# Source resistance and the saturation current of a cooled short-channel MOSFET

## Statement

An n-channel MOSFET has channel length $L$, width $W$ and gate capacitance per unit area $C_{ox}$. Its electrons drift at the speed

$$v=\frac{\mu E}{1+E/E_c},\qquad v_{sat}=\mu E_c, \tag{1}$$

where $E$ is the magnitude of the field along the channel, $\mu$ the low-field mobility and $E_c$ the critical field. At fixed saturation velocity $v_{sat}$, a mobility that rises on cooling lowers $E_c$ in inverse proportion. The overdrive $V_{ov}=V_{GS}-V_T$ is positive, with $V_{GS}$ the voltage between the gate and source terminals and $V_T$ the threshold voltage. We abbreviate

$$V_c=E_cL,\qquad K=WC_{ox}v_{sat},\qquad \beta=\frac{WC_{ox}\mu}{L}=\frac{K}{V_c},\qquad s=\sqrt{1+\frac{2V_{ov}}{V_c}}. \tag{2}$$

If the two ends of the channel are at the potentials of the source and drain terminals, the transistor saturates at the drain voltage $V_0$ and the current $I_0$ given by

$$V_0=E_cL\left[\sqrt{1+\frac{2V_{ov}}{E_cL}}-1\right],\qquad I_0=WC_{ox}v_{sat}\,(V_{ov}-V_0). \tag{3}$$

This equality of potentials is the assumption examined here. It is dropped by placing a resistance $R_S$ between the source terminal and the channel, and a resistance $R_D$ between the channel and the drain terminal. The saturation current is then written $I_{sat}$, and the source resistance is measured by the pure number

$$r=KR_S=WC_{ox}v_{sat}R_S. \tag{4}$$

**A. First correction.** For $r>0$,

$$\frac{I_{sat}}{I_0}=1-\varepsilon+\delta,\qquad \varepsilon=g_mR_S=r\left(1-\frac1s\right),\qquad 0<\delta<\varepsilon^2\left(1+\frac{1}{4s}\right), \tag{5}$$

where $g_m=\partial I_0/\partial V_{ov}$ is the transconductance without resistances. The drain resistance does not enter.

**B. All orders.** The current $I_{sat}$ is given by (3) with the mobility unchanged and $v_{sat}$ replaced by $v^*=v_{sat}/(1+r)$, so that $E_c$ becomes $E_c/(1+r)$. In closed form,

$$I_{sat}=\frac{2\beta V_{ov}^2}{(1+\sigma)^2}=\frac{KV_{ov}}{1+r}\,\frac{\sigma-1}{\sigma+1},\qquad \sigma=\sqrt{1+\frac{2(1+r)V_{ov}}{V_c}}. \tag{6}$$

**C. Saturation voltage.** To first order in the two resistances, saturation sets in at the terminal voltage

$$V_{DS,sat}\simeq V_0+I_0\left[R_D+\left(1-\frac1s\right)R_S\right]. \tag{7}$$

**D. Gain on cooling.** Label the warm state 1 and the cold state 2, and let $\mu_2=m\mu_1$ with $m>1$. At fixed $V_{ov}$, $v_{sat}$ and $R_S$, the current gain $G=I_{sat,2}/I_{sat,1}$ lies between 1 and $m^{1/\sigma_1}$ and decreases as $r$ grows. With $G_0$ its value at $r=0$,

$$\frac{G}{G_0}=1-r\left(\frac1{s_1}-\frac1{s_2}\right)+O(r^2). \tag{8}$$

**E. Size.** For a model of a 130 nm strained-silicon transistor at 20 K, with the assumed parameters listed in the last section, $\varepsilon$ is 11.7 % and the loss of current to all orders is 10.4 %. A mobility gain of 4.0 on cooling gives a current gain of 1.53 without the resistances and 1.49 with them.

## Premises

The results hold under the following premises.

1. The coordinate $x$ runs from the source end of the channel, $x=0$, to the drain end, $x=L$. The channel potential $V(x)$ is measured from the source end, and $V_{ch}=V(L)$. The current $I$ is counted positive when it flows into the drain terminal.
2. The gradual-channel approximation holds along the whole channel. The electron charge per unit area has the magnitude $C_{ox}[U-V(x)]$, where $U$ is the gate overdrive measured from the source end of the channel. The threshold voltage does not depend on the potential of the channel relative to the body.
3. The current is a steady drift current, and no current flows through the gate or the body. Equation (1) holds at each point, with $\mu$ and $v_{sat}$ independent of position and gate voltage.
4. The resistances $R_S$ and $R_D$ are independent of current and gate voltage.
5. Saturation is the first point at which $dI/dV_{DS}$ vanishes as the terminal voltage $V_{DS}$ is raised from zero at fixed $V_{ov}$.
6. The temperature is uniform and acts through $\mu$, $V_T$ and the resistances. Two temperatures are compared at equal overdrive, each measured from its own threshold, and with equal $C_{ox}$ and $v_{sat}$.

## The channel alone

The same current passes every cross-section, so $I=WC_{ox}(U-V)v$ with $E=dV/dx$. Inserting (1) and clearing the denominator gives

$$I\left(1+\frac{1}{E_c}\frac{dV}{dx}\right)=WC_{ox}\mu\,(U-V)\frac{dV}{dx}. \tag{9}$$

Integration from $0$ to $L$ turns the left side into $I(L+V_{ch}/E_c)$ and the right side into $WC_{ox}\mu\,(UV_{ch}-V_{ch}^2/2)$. Hence

$$I=\beta\,\frac{UV_{ch}-V_{ch}^2/2}{1+V_{ch}/V_c}. \tag{10}$$

At fixed $U$ the slope of this characteristic is

$$\frac{\partial I}{\partial V_{ch}}=\beta\,\frac{U-V_{ch}-V_{ch}^2/(2V_c)}{(1+V_{ch}/V_c)^2}.$$

It is positive at $V_{ch}=0$ and first vanishes at the channel voltage $V_{ch}=D$ that satisfies

$$U=D+\frac{D^2}{2V_c}. \tag{11}$$

With this value of $U$, the numerator of (10) becomes $(D^2/2)(1+D/V_c)$, and its second factor cancels the denominator. The current at that point is

$$I=\frac{\beta D^2}{2}=K(U-D), \tag{12}$$

where the second form follows from (11) and $\beta=K/V_c$.

Solving (9) for the field gives $E=E_cI/[K(U-V)-I]$. The denominator is smallest at the drain end, where by (10) it equals $K[U-V_{ch}-V_{ch}^2/(2V_c)]/(1+V_{ch}/V_c)$. The field is therefore positive and finite along the whole channel for $0<V_{ch}<D$. As $V_{ch}$ approaches $D$, the field at the drain end diverges and the speed there tends to $v_{sat}$. The second form of (12) is the current carried by the charge density $C_{ox}(U-D)$ moving at that speed.

## Where the assumption enters

Equations (9) to (12) contain the internal voltages $U$ and $V_{ch}$, and they hold whatever lies between the channel and the terminals. The assumption enters in the next step, the identification

$$U=V_{ov},\qquad V_{ch}=V_{DS}.$$

With it, the positive root of (11) is $D=V_c(s-1)=V_0$, and (12) gives $I_0=K(V_{ov}-V_0)$. This proves (3).

With the resistances in place, the source end of the channel lies above the source terminal by $IR_S$, and the drain end lies below the drain terminal by $IR_D$. The identification is replaced by

$$U=V_{ov}-IR_S,\qquad V_{ch}=V_{DS}-I(R_S+R_D). \tag{13}$$

Both resistances take a share of the drain voltage. The source resistance also takes a share of the gate voltage, and so lowers the charge that carries the current.

## Proof of B: the current to all orders

Insert the first of equations (13) into (10) and clear the denominator:

$$I\left(1+\frac{V_{ch}}{V_c}\right)=\beta\left(V_{ov}V_{ch}-\frac{V_{ch}^2}{2}\right)-\beta R_SV_{ch}\,I.$$

Since $\beta R_S=r/V_c$, the last term has the same form as the velocity-saturation term on the left. Collecting the two gives

$$I=\beta\,\frac{V_{ov}V_{ch}-V_{ch}^2/2}{1+(1+r)V_{ch}/V_c}. \tag{14}$$

This is (10) with $U$ replaced by $V_{ov}$, with $V_c$ replaced by $V_c/(1+r)$, and with $\beta$ unchanged.

Saturation was defined through the terminal voltage. Let $I'$ be the derivative of (14) with respect to $V_{ch}$ at fixed $V_{ov}$. The second of equations (13) gives $dV_{DS}/dV_{ch}=1+(R_S+R_D)I'$, so

$$\frac{dI}{dV_{DS}}=\frac{I'}{1+(R_S+R_D)I'}. \tag{15}$$

The denominator is at least 1 as long as $I'\ge0$. The terminal slope therefore first vanishes where $I'$ does. Because (14) does not contain $R_D$, neither does the saturation current.

The steps that led from (10) to (11) and (12) now apply to (14). The channel voltage $D$ at saturation and the saturation current satisfy

$$V_{ov}=D+\frac{(1+r)D^2}{2V_c},\qquad I_{sat}=\frac{\beta D^2}{2}=\frac{K}{1+r}\,(V_{ov}-D). \tag{16}$$

The positive root of the quadratic is

$$D=\frac{V_c}{1+r}\,(\sigma-1)=\frac{2V_{ov}}{1+\sigma}, \tag{17}$$

where the second form uses $\sigma^2-1=2(1+r)V_{ov}/V_c$. Inserting it into the two expressions for $I_{sat}$ gives the two forms in (6).

Both $K$ and $V_c=v_{sat}L/\mu$ are proportional to $v_{sat}$ at fixed mobility, while $\beta$ does not depend on it. Dividing $K$ and $V_c$ by $1+r$ is thus the same as replacing $v_{sat}$ by $v^*$, with

$$\frac{1}{v^*}=\frac{1}{v_{sat}}+WC_{ox}R_S. \tag{18}$$

This proves B. It follows that two transistors with equal $W$, $L$, $C_{ox}$, $\mu$ and $v^*$ have the same saturation current at every overdrive, however $1/v^*$ is divided between the two terms of (18). A fit of (3) to such currents returns $v^*$ in place of $v_{sat}$.

## Proof of A: the first correction and its remainder

Put $b=V_{ov}/V_c=(s^2-1)/2$. Then $d\sigma/dr=b/\sigma$, and $\sigma=s$ at $r=0$. The first form in (6) can be written $I_{sat}=I_0(1+s)^2/(1+\sigma)^2$, and its first two derivatives are

$$\frac{1}{I_0}\frac{dI_{sat}}{dr}=-\frac{2b\,(1+s)^2}{\sigma(1+\sigma)^3}, \tag{19}$$

$$\frac{1}{I_0}\frac{d^2I_{sat}}{dr^2}=2b^2(1+s)^2\left[\frac{1}{\sigma^3(1+\sigma)^3}+\frac{3}{\sigma^2(1+\sigma)^4}\right]. \tag{20}$$

At $r=0$, the right side of (19) equals $-(s-1)/s$. The term of first order in $I_{sat}/I_0$ is therefore $-r(1-1/s)=-\varepsilon$.

To express it through the transconductance, differentiate (3). Since $\partial V_0/\partial V_{ov}=1/s$,

$$g_m=K\left(1-\frac1s\right), \tag{21}$$

and $\varepsilon=g_mR_S$. To this order the source resistance removes $I_0R_S$ from the overdrive, and the current falls by $g_m$ times that voltage.

By Taylor's theorem with the Lagrange remainder, $\delta$ equals $r^2/2$ times the right side of (20), evaluated at some point between $0$ and $r$. That expression is positive and decreases with $\sigma$, and $\sigma$ increases with $r$. It is thus bounded above by its value at $r=0$, which gives

$$0<\delta<r^2\,\frac{(s-1)^2(1+4s)}{4s^3}=\varepsilon^2\left(1+\frac1{4s}\right).$$

This proves A. The upper bound is the second-order term of the Taylor series, and the positive sign of $\delta$ means that $\varepsilon$ overstates the loss of current.

The factor $1-1/s$ lies between 0 and 1 and grows as $E_cL$ falls. Raising the mobility at fixed $v_{sat}$ and $R_S$ therefore increases $\varepsilon$, and so does shortening the channel. In the limit $E_cL/V_{ov}\to0$, $\varepsilon$ tends to $r$, which contains neither the mobility nor the length.

## Proof of C: the terminal voltage

By (13), the terminal voltage at saturation is

$$V_{DS,sat}=D+I_{sat}(R_S+R_D). \tag{22}$$

From (17), the derivative of $D$ with respect to $r$ at $r=0$ is $-2V_{ov}b/[s(1+s)^2]=-V_c(s-1)^2/(2s)$. Equation (12) gives $I_0=KV_c(s-1)^2/2$, so this derivative equals $-I_0/(Ks)$, and $D\simeq V_0-I_0R_S/s$. In the second term of (22), $I_{sat}$ may be replaced by $I_0$ to first order. The sum of the two terms is (7). The voltage across the channel at saturation falls, while the first-order change at the terminals is a rise, since $s>1$.

## Proof of D: the gain on cooling

At fixed $V_{ov}$, $v_{sat}$ and $R_S$, both $\beta$ and $\sigma^2-1$ are proportional to $\mu$. Hence $\partial\sigma/\partial\ln\mu=(\sigma^2-1)/(2\sigma)$, and the first form in (6) gives

$$\frac{\partial\ln I_{sat}}{\partial\ln\mu}=1-\frac{2}{1+\sigma}\,\frac{\sigma^2-1}{2\sigma}=\frac1\sigma. \tag{23}$$

The gain can be written as a ratio of two currents or as the integral of this exponent:

$$G=m\left(\frac{1+\sigma_1}{1+\sigma_2}\right)^2,\qquad \ln G=\int_{\mu_1}^{\mu_2}\frac{d\mu}{\mu\,\sigma(\mu)}. \tag{24}$$

Throughout the interval $\sigma$ exceeds $\sigma_1$, apart from the lower end point, so $0<\ln G<(\ln m)/\sigma_1$. At each mobility $\sigma$ increases with $r$, so $G$ decreases with $r$. The ratio of (5) for the two states is $1-(\varepsilon_2-\varepsilon_1)$ to first order, and with a common $r$ this is (8). This proves D.

At each mobility $\sigma$ also increases as $L$ is reduced. The gain tends to $m$ in the long-channel limit and to 1 in the short-channel limit. Furthermore, the second form in (6) shows that $I_{sat}<KV_{ov}/(1+r)$ for any mobility, so that

$$G<\frac{\sigma_1+1}{\sigma_1-1}, \tag{25}$$

however large $m$ is made.

### A source resistance that changes on cooling

Let the source resistance take the values $R_{S,1}$ and $R_{S,2}$ in the two states. Eliminating $D=\sqrt{2I_{sat}/\beta}$ from (16) divides the overdrive into three parts:

$$V_{ov}=\sqrt{\frac{2I_{sat}}{\beta}}+\frac{I_{sat}}{K}+I_{sat}R_S. \tag{26}$$

They are the drop along the channel, the overdrive left at the drain end, and the drop across the source resistance. The mobility acts on the first part and is absent from the other two.

The right side of (26) increases with the current. The cold current therefore exceeds the warm one if and only if that side, evaluated with the cold parameters at the warm current, is less than $V_{ov}$. In this comparison the first part shrinks from $D_1$ to $D_1/\sqrt m$, the second is unchanged, and the third changes by $I_{sat,1}(R_{S,2}-R_{S,1})$. The condition for $G>1$ is

$$R_{S,2}-R_{S,1}<\frac{D_1}{I_{sat,1}}\left(1-\frac{1}{\sqrt m}\right). \tag{27}$$

## Size of the correction at 130 nm and 20 K

The strained-silicon transistor is represented by a model with $L$ = 130 nm, operated at an overdrive of 0.8 V and cooled from 300 K to 20 K. The following parameters are assumed, and all the numbers below are results of this model:

- a width of 1 µm and a gate capacitance of 1.5 µF/cm²;
- a mobility of 400 cm²/(V s) at 300 K and 1600 cm²/(V s) at 20 K, both taken to include the effect of strain;
- a saturation velocity of 10⁷ cm/s at both temperatures;
- $R_S$ = 100 Ω and $R_D$ = 100 Ω at both temperatures.

These give $K$ = 1.50 mA/V, $r$ = 0.150 and $v^*$ = 8.70 × 10⁶ cm/s at either temperature.

| Quantity | Equation | 300 K | 20 K |
|---|---|---|---|
| $E_c$ (kV/cm) | (1) | 25 | 6.25 |
| $s$ | (2) | 2.43 | 4.55 |
| $V_0$ (V) | (3) | 0.466 | 0.288 |
| $I_0$ (mA) | (3) | 0.501 | 0.767 |
| $g_m$ (mA/V) | (21) | 0.884 | 1.17 |
| $\varepsilon$ (%) | (5) | 8.84 | 11.7 |
| $I_0(1-\varepsilon)$ (mA) | (5) | 0.457 | 0.678 |
| $\sigma$ | (6) | 2.58 | 4.86 |
| $I_{sat}$ (mA) | (6) | 0.461 | 0.688 |
| $1-I_{sat}/I_0$ (%) | (6) | 8.06 | 10.4 |
| $V_{DS,sat}$ (V) | (22) | 0.539 | 0.410 |

**Current.** At 20 K the first correction lowers the current by 11.7 %, more than at 300 K. The remainder $\delta$ restores 1.28 % of $I_0$, within the bound of 1.44 % from (5). In the division (26), the cold overdrive consists of 273 mV along the channel, 458 mV at the drain end and 68.8 mV across the source resistance. The part that a further rise in mobility could remove is less than half of the total.

**Saturation voltage.** At 20 K, equation (7) raises the saturation voltage from 0.288 V to 0.425 V, and (22) gives 0.410 V to all orders. This rise of 42.3 % is larger in relative terms than the loss of current.

**Gain.** Velocity saturation by itself turns the mobility gain of 4.0 into a current gain $G_0$ = 1.53. The source resistance lowers this by 2.87 % according to (8), and by 2.57 % according to (24), to $G$ = 1.49. The gain changes by a smaller fraction than either current, because the losses in the two states partly cancel in the ratio. By (25), no increase of the mobility could take $G$ beyond 2.27.

**Dependence on the cold resistance.** In the next table the warm source resistance stays at 100 Ω, and the cold one takes four assumed values. The middle three columns refer to 20 K.

| $R_{S,2}$ (Ω) | $\varepsilon$ (%) | $1-I_{sat}/I_0$ (%) | Bound on $\delta$ (%) | $G$ |
|---|---|---|---|---|
| 50 | 5.85 | 5.51 | 0.361 | 1.57 |
| 100 | 11.7 | 10.4 | 1.44 | 1.49 |
| 200 | 23.4 | 18.8 | 5.78 | 1.35 |
| 400 | 46.8 | 31.4 | 23.1 | 1.14 |

In each row the first correction exceeds the full loss by less than the bound on $\delta$. By (27), the model transistor carries more saturation current at 20 K than at 300 K as long as its cold source resistance stays below 585 Ω, which is 5.85 times the warm value.

The cold source resistance $R_{S,2}$ is varied continuously in the figure, which shows the saturation current at 20 K for $L$ = 130 nm and $V_{ov}$ = 0.8 V. The current to all orders, (6), lies between the first correction $I_0(1-\varepsilon)$ and the upper bound from (5), both of which follow it closely only while $\varepsilon$ is small. At the limit of 585 Ω set by (27), it crosses the warm current of 0.461 mA, obtained at 300 K with $R_{S,1}$ = 100 Ω.

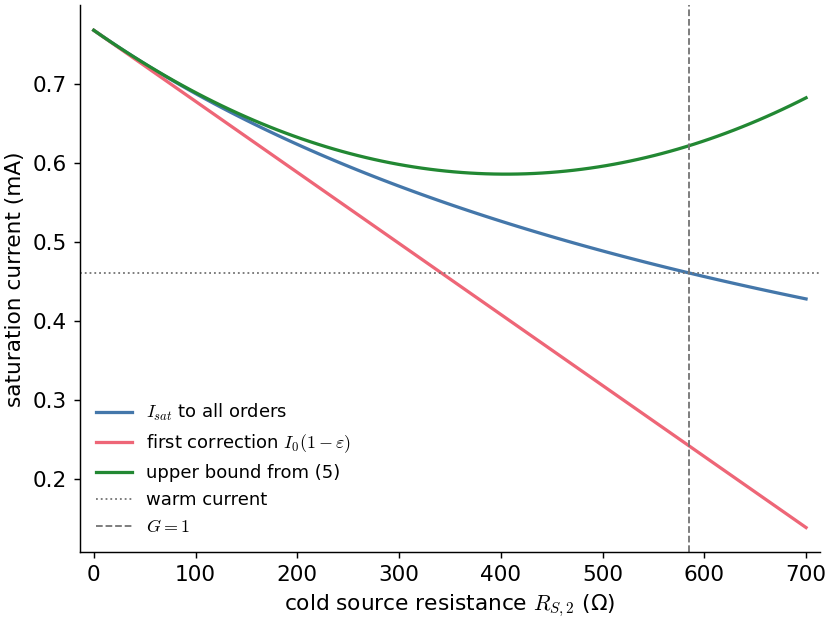

